Question

Why is cluster perturbation theory exact at both U = 0 and t = 0, and how do I use it on a honeycomb lattice?

I have two formulas for cluster perturbation theory (CPT) of the Hubbard model. With G′ the Green function of an isolated cluster of Nc sites and V the hopping between clusters, they read

G(K,ω) = [G′(ω)⁻¹ − V(K)]⁻¹,

G(k,ω) = (1/Nc) ∑_ab exp(−ik·(r_a − r_b)) G_ab(k,ω).

What is approximated here? How can an expansion in the hopping be exact at U = 0 as well as at t = 0? Why does it become Hubbard-I for Nc = 1, and does every k keep unit spectral weight? I would like to apply it to a graphene-type model, a honeycomb lattice cut into six-site hexagons. Do the formulas carry over unchanged?

Answer

The first formula follows from one approximation: in the expansion in V, the connected cluster correlations of four or more operators are dropped. The second is the form for a lattice with one site per primitive cell. On the honeycomb lattice it becomes a 2×2 matrix in the sublattice index, with the prefactor 1/3 in place of 1/6.

1. Premises and conventions

Take the Hubbard model with the chemical potential included,

H = ∑_ijσ h_ij c†_iσ c_jσ + U ∑_i n_i↑ n_i↓ − μ ∑_iσ n_iσ,

where h_ij = −t for nearest neighbours and zero otherwise. The lattice is periodic and ħ = 1. Averages are grand canonical at a finite inverse temperature β, with no broken symmetry. The two spins are then equivalent, and an operator without a spin label has spin ↑.

For fermionic operators X and Y, let ⟨⟨X;Y⟩⟩ be the Matsubara transform of −⟨T_τ X(τ)Y(0)⟩, continued to complex frequency z. It obeys the equations of motion

z⟨⟨X;Y⟩⟩ = ⟨{X,Y}⟩ + ⟨⟨[X,H];Y⟩⟩ = ⟨{X,Y}⟩ + ⟨⟨X;[H,Y]⟩⟩.   (1)

The Green function is G_ij(z) = ⟨⟨c_i;c†_j⟩⟩. The spectral function of an orbital is −(1/π) Im of its diagonal element at z = ω + i0, with ω measured from μ.

Tile the lattice with N identical clusters of Nc sites, related by lattice translations R that form a superlattice. A site has position R + r_a, where a labels the sites of a cluster. Split the hopping as h = h′ + V, with h′ inside the clusters and V between them. Then H = H′ + H_V, where H′ is a sum of independent cluster Hamiltonians. It contains the whole interaction, because U acts on single sites.

2. The isolated cluster

Let |p⟩ be the eigenstates of one cluster, with energies E_p and normalised Boltzmann weights ρ_p. For each pair λ = (p,q) define

ξ_λ = E_q − E_p,   Q_aλ = √(ρ_p + ρ_q) ⟨p|c_a|q⟩.

With Ξ the diagonal matrix of the ξ_λ, the Lehmann representation of the cluster Green function is

G′(z) = Q (z − Ξ)⁻¹ Q†.   (2)

Completeness of the eigenstates gives

(QQ†)_ab = ⟨c_a c†_b⟩ + ⟨c†_b c_a⟩ = δ_ab.   (3)

On the whole lattice, G′ is block diagonal with one copy of (2) for each cluster.

3. Expansion in the hopping between clusters

Let ⟨…⟩′ be the average with H′. In the interaction picture,

G_ij(τ) = −⟨T_τ c_i(τ) c†_j(0) exp(−∫H_V dτ₁)⟩′ / ⟨T_τ exp(−∫H_V dτ₁)⟩′,

with τ₁ running from 0 to β. Each cluster conserves its own particle number under H′. An average therefore factorises over clusters, and it vanishes unless every cluster receives as many creation as annihilation operators.

In particular ⟨H_V⟩′ = 0, so the denominator has no first-order term. The numerator gives

δG_ij(τ) = ∑_ll′ V_ll′ ∫dτ₁ ⟨T_τ c_i(τ) c†_j(0) c†_l(τ₁) c_l′(τ₁)⟩′.

The sites l and l′ lie in different clusters. Hence i must share a cluster with l, and j with l′, and spin conservation selects the ↑ part of H_V. Moving c†_j past two fermion operators costs no sign, and the average becomes

⟨T_τ c_i(τ) c†_l(τ₁)⟩′ ⟨T_τ c_l′(τ₁) c†_j(0)⟩′ = G′_il(τ − τ₁) G′_l′j(τ₁).

The convolution in time is a product in frequency, so δG = G′VG′.

From second order on, one cluster can receive four or more operators. Their average is a sum of products of pair contractions G′, plus terms containing connected parts (cumulants) of four or more operators. CPT is defined by dropping the terms with these higher cumulants.

What remains is a sum over pairings. Closed loops that are not attached to i and j cancel against the denominator. At order n the other pairings string all n vertices into one chain from i to j. The n! orderings of the vertices cancel the 1/n! of the exponential, and each link has the sign found at first order. Thus

G = G′ + G′VG′ + G′VG′VG′ + … = G′ + G′VG.   (4)

This agrees with the true Green function through first order in V, for any U.

4. The CPT Green function

V is invariant under the translations R. Put c_Ra = N^(−1/2) ∑_K exp(iK·R) c_Ka, with K in the Brillouin zone of the superlattice. Then V is diagonal in K, with the Nc×Nc blocks

V_ab(K) = ∑_R V_(0a,Rb) exp(iK·R).

G′ is the same in every cluster and so does not depend on K. Equation (4) becomes G(K,z) = G′(z) + G′(z)V(K)G(K,z), whose solution is

G(K,z) = [G′(z)⁻¹ − V(K)]⁻¹.   (5)

Define the cluster self-energy Σ′ by G′⁻¹ = z + μ − h′ − Σ′. Then (5) reads

G(K,z) = [z + μ − h′ − V(K) − Σ′(z)]⁻¹.   (6)

Compare this with Dyson's equation for the lattice. The hopping h′ + V(K) is complete, and the lattice self-energy has been replaced by that of the isolated clusters.

5. From K to the lattice momentum k

Let the primitive cell hold s sites, so that a cluster holds L = Nc/s sites of each sublattice α. The Bloch operator of that sublattice is

c_kα = (NL)^(−1/2) ∑_R ∑_(a∈α) exp(−ik·(R + r_a)) c_Ra = L^(−1/2) ∑_(a∈α) exp(−ik·r_a) c_Ka.

Here K is k folded into the superlattice zone. The two differ by a reciprocal vector of the superlattice, so V(K) = V(k). The Green function of these operators is

G_αγ(k,z) = (1/L) ∑_(a∈α) ∑_(b∈γ) exp(−ik·(r_a − r_b)) G_ab(K,z).   (7)

The clusters break the primitive translations, so (5) can also connect different k that fold to the same K. The periodised CPT function is defined as the part (7) that is diagonal in k.

For a compact form, define the Nc×s matrix W(k) by W_aα = exp(ik·r_a)/√L if a belongs to α, and zero otherwise. Its columns are normalised and occupy different sites, so

G(k,z) = W† G(K,z) W,   W†W = 1.   (8)

For s = 1 we have L = Nc, and (7) is your second formula. For s = 2, with sublattices A and B, your formula gives half the sum of the four elements of (7). That is the Green function of the single orbital (c_kA + c_kB)/√2.

6. The limit U = 0

At U = 0 the commutator [c_i,H] is linear in the c operators. Equation (1) closes, and gives (z + μ − h′)⁻¹ for the cluster and (z + μ − h)⁻¹ for the lattice. The first result says Σ′ = 0, and then (6) is the second. Thus (5) is exact for any t and any cluster. In the language of section 3, the dropped cumulants vanish by Wick's theorem.

Periodisation preserves this. Let x_i be the site positions, and define the s×s Bloch matrix

ε_αγ(k) = ∑_(j∈γ) h_ij exp(ik·(x_j − x_i)),   i ∈ α.

By translation invariance it is the same for every i in α. For a ∈ α we therefore have

[(h′ + V(k))W]_aγ = L^(−1/2) ∑_R ∑_(b∈γ) h_(0a,Rb) exp(ik·(R + r_b)) = L^(−1/2) exp(ik·r_a) ε_αγ(k).

In matrix form this is (h′ + V)W = Wε. It follows that G(K,z)W = W(z + μ − ε)⁻¹, and multiplication by W† gives

G(k,z) = [z + μ − ε(k)]⁻¹,   (9)

the band Green function of the uncut lattice.

7. The limit t = 0

If V = 0, then H = H′ and (5) gives G = G′, which is exact for any U. At t = 0, h′ vanishes too and the clusters fall apart into atoms.

For one atom put Γ = ⟨⟨n_↓c;c†⟩⟩ and n = ⟨n_↓⟩. Since n_↓² = n_↓, equation (1) closes after two steps:

(z + μ)G_at = 1 + UΓ,   (z + μ − U)Γ = n.

Eliminating Γ gives

G_at(z) = (1 − n)/(z + μ) + n/(z + μ − U).   (10)

G(K,z) is now G_at times the unit matrix. By W†W = 1, so is G(k,z), and this is the exact atomic result at every k. The two limits have separate causes: at U = 0 the dropped cumulants vanish, and at t = 0 the factors of V that multiply them vanish.

8. One-site clusters give Hubbard-I

If every site is its own cluster, then V = h and G′ = G_at times the unit matrix. The real-space equation (4) has the full translation symmetry, and for any s it gives

G(k,z) = [G_at(z)⁻¹ − ε(k)]⁻¹.   (11)

By (10), the self-energy in this expression is

z + μ − 1/G_at = Un + U²n(1 − n)/[z + μ − U(1 − n)].

The Hubbard-I approximation is defined by a decoupling of the lattice equations of motion. For Γ_ij = ⟨⟨n_i↓c_i;c†_j⟩⟩ one needs the commutator

[n_i↓c_i,H] = (U − μ)n_i↓c_i + ∑_l h_il n_i↓c_l + ∑_l h_il (c†_i↓c_l↓ − c†_l↓c_i↓)c_i.

In the two sums, Hubbard-I replaces the spin-↓ factors by their averages. The first becomes n. The second becomes zero, because H is real and the two hopping averages are equal. The equations of motion are then

(z + μ)G = 1 + hG + UΓ,   (z + μ − U)Γ = n(1 + hG).

Eliminating Γ gives

G = [1 + Un/(z + μ − U)] (1 + hG)/(z + μ) = G_at (1 + hG),

which is (11). The two schemes therefore coincide when they use the same n. In CPT, n is the occupation of the isolated atom. On a bipartite lattice at μ = U/2, particle-hole symmetry makes both the atomic and the lattice occupation 1/2.

9. Positive spectral weight that sums to one

Insert (2) into the series (4), and write g₀ = (z − Ξ)⁻¹. The term of order n is Q g₀(Q†VQ g₀)ⁿ Q†. For large |z| the geometric series converges to

G(K,z) = Q [z − M(K)]⁻¹ Q†,   M(K) = Ξ + Q†V(K)Q.   (12)

Both (5) and (12) are rational in z, so they agree as functions of z. V(K) is Hermitian, and hence so is M. Let ω_ν be its real eigenvalues and u_ν its orthonormal eigenvectors. By (8),

G_αα(k,z) = ∑_ν w_ν/(z − ω_ν),   w_ν = |(W†Q u_ν)_α|² ≥ 0.

The spectral function is therefore ∑_ν w_ν δ(ω − ω_ν). Completeness of the u_ν, followed by (3) and (8), gives

∑_ν w_ν = (W†QQ†W)_αα = (W†W)_αα = 1.   (13)

This holds for each spin, each sublattice and each k, at any U, t and μ. The same proof applies to any normalised combination of the columns of W, so your scalar formula has unit weight too.

10. Illustration: hexagons on the honeycomb lattice

Take a model sheet with an assumed hopping t = 2.8 eV and an assumed interaction U = 2 eV. Set μ = U/2, which is half filling, and take the zero-temperature limit of G′.

Geometry. With d the bond length, the sites of a hexagon are

r_a = d (cos(πa/3), sin(πa/3)),   a = 0, …, 5,

with indices taken modulo 6. Even a form sublattice A and odd a form sublattice B, so L = 3. Each site has two neighbours in its ring. The third lies at 2r_a = 3r_a + r_(a+3), so it is site a + 3 of the hexagon centred at R = 3r_a. The nonzero matrix elements are

h′_(a,a±1) = −t,   V_(a,a+3)(K) = −t exp(3iK·r_a).

The bonds leaving an A site are r_0, r_2 and r_4. Hence ε_AA = ε_BB = 0 and ε_AB = −tφ(k), where

φ(k) = exp(ik·r_0) + exp(ik·r_2) + exp(ik·r_4).

By (9) the bands at U = 0 are ±t|φ|. At k = 0 they lie at ±8.4 eV. There your scalar formula gives 1/(z + 3t) and misses the upper band, whereas (7) contains both.

The Dirac point. At k_D = (0, 4π/(3√3 d)), the phases k_D·r_a for a = 0, …, 5 are 0, 2π/3, 2π/3, 0, −2π/3, −2π/3. Thus φ(k_D) = 0 and V(k_D) = V(0).

The ring modes v_m(a) = exp(iπma/3)/√6 diagonalise h′, with eigenvalues e_m = −2t cos(πm/3). They diagonalise V(0), with eigenvalues −t(−1)^m. By the rotation symmetry of the ring they also diagonalise Σ′ − U/2, whose eigenvalues I call S_m(z). Equation (6) then separates into

G_m(z) = 1/[z − e_m + t(−1)^m − S_m(z)].

For m = 1, 2, 4, 5 the two hopping terms cancel. At U = 0, V thus moves the ring levels ±t, which are 5.6 eV apart, to zero energy.

The phases listed above show that the columns of W(k_D) are (v_1 + v_4)/√2 for A and (v_2 − v_5)/√2 for B. Therefore

G_AA(k_D,z) = ½ [1/(z − S_1(z)) + 1/(z − S_4(z))].   (14)

The hexagon self-energy to order U². At μ = U/2 the cluster commutator is [c_a,H′] = ∑_b h′_ab c_b + U D_a, with D_a = (n_a↓ − ½)c_a. Particle-hole symmetry gives ⟨{D_a,c†_b}⟩′ = 0. Put g = (z − h′)⁻¹ and Φ_ab = ⟨⟨D_a;D†_b⟩⟩. The two forms of (1) give, in turn,

G′ = g + U g⟨⟨D;c†⟩⟩,   ⟨⟨D;c†⟩⟩ = U Φ g.

So G′ = g + U² gΦg. To order U² this means Σ′ − U/2 = U²Φ, with Φ evaluated at U = 0.

The free ring has a nondegenerate ground state, with occupation f_m = 1 for m = 0, 1, 5 and f_m = 0 for m = 2, 3, 4. Mode m of D is 1/6 times a sum of products that remove particles from modes m₁ and m₂ and add one to mode m₃ = m₁ + m₂ − m. The subtracted ½ cancels the equal-time contraction of the two spin-↓ operators. Wick's theorem then gives

S_m(z) = (U²/36) ∑_(m₁,m₂) [(1 − f₁)(1 − f₂)f₃ + f₁f₂(1 − f₃)] / (z − e₁ − e₂ + e₃),   (15)

where the subscripts 1, 2, 3 inside the sum stand for m₁, m₂, m₃. For m = 1, nine pairs (m₁,m₂) contribute:

(2,4), (4,2), (4,4) have their pole at 3t;
(3,3), (3,4), (4,3) have their pole at 5t;
(0,5), (5,0), (5,5) have their pole at −4t.

Adding them gives

S_1(z) = (U²/12) [1/(z − 3t) + 1/(z − 5t) + 1/(z + 4t)].   (16)

Shifting all mode indices by 3 reverses the energies and exchanges full and empty modes, so S_4(z) = −S_1(−z).

The splitting. By (14), the poles that lay at zero move, to order U², to S_1(0) and −S_1(0). From (16),

S_1(0) = (U²/(12t)) (−1/3 − 1/5 + 1/4) = −17U²/(720t).

The two poles are therefore separated by

Δ = 17U²/(360t).   (17)

To find the origin of Δ, note that (v_4 − v_1)/√2 is the B column of W(−k_D). At z = 0, the diagonal elements of Σ′ − U/2 in this state and in the A state at k_D are (S_1 + S_4)/2 = 0. The element between the two states is (S_4 − S_1)/2 = Δ/2.

A self-energy with the translation symmetry of the honeycomb lattice has no element between k_D and −k_D. The reason is that r_2 − r_0 is a lattice translation and 2k_D·(r_2 − r_0) = 4π/3 is not a multiple of 2π. Thus Δ comes from the symmetry broken by the tiling, and it does not establish a gap in the uniform lattice.

Numbers. I take (16) as the cluster self-energy, so the values belong to the model with Σ′ cut off at order U². The function 1/(z − S_1) has four poles, the roots of ω = S_1(ω), with residues Z = 1/(1 − dS_1/dω). By (14), each root gives G_AA two poles, at ω and −ω, each of weight Z/2.

ω = -11.230 eV,   Z = 0.00265
ω = -0.0334 eV,   Z = 0.99103
ω = 8.439 eV,   Z = 0.00461
ω = 14.024 eV,   Z = 0.00171

The two central poles are 66.9 meV apart, and the leading-order formula (17) gives 67.5 meV. One-site clusters, by (11) with ε(k_D) = 0, put the poles at ±U/2, which are 2 eV apart. With hexagons the central pair carries the weight 0.99103 and the six outer poles carry 0.00897. The total is 1.00000, as the sum rule (13) requires.

The separation of the two central poles at k_D is plotted against U on logarithmic axes, at half filling and t = 2.8 eV. It equals U for one-site clusters, whereas for hexagons it is far smaller and starts as U². The result from the roots of ω = S_1(ω) follows (17) at small U and falls below it at large U, where the cut-off self-energy (16) is itself no longer a controlled approximation.

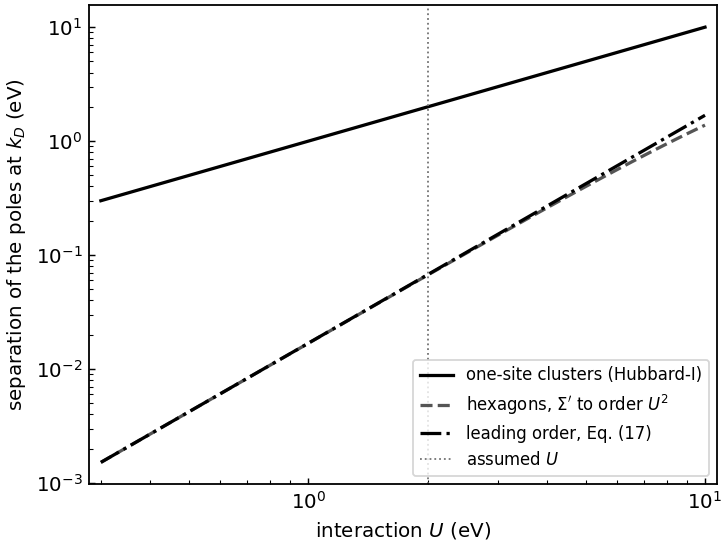

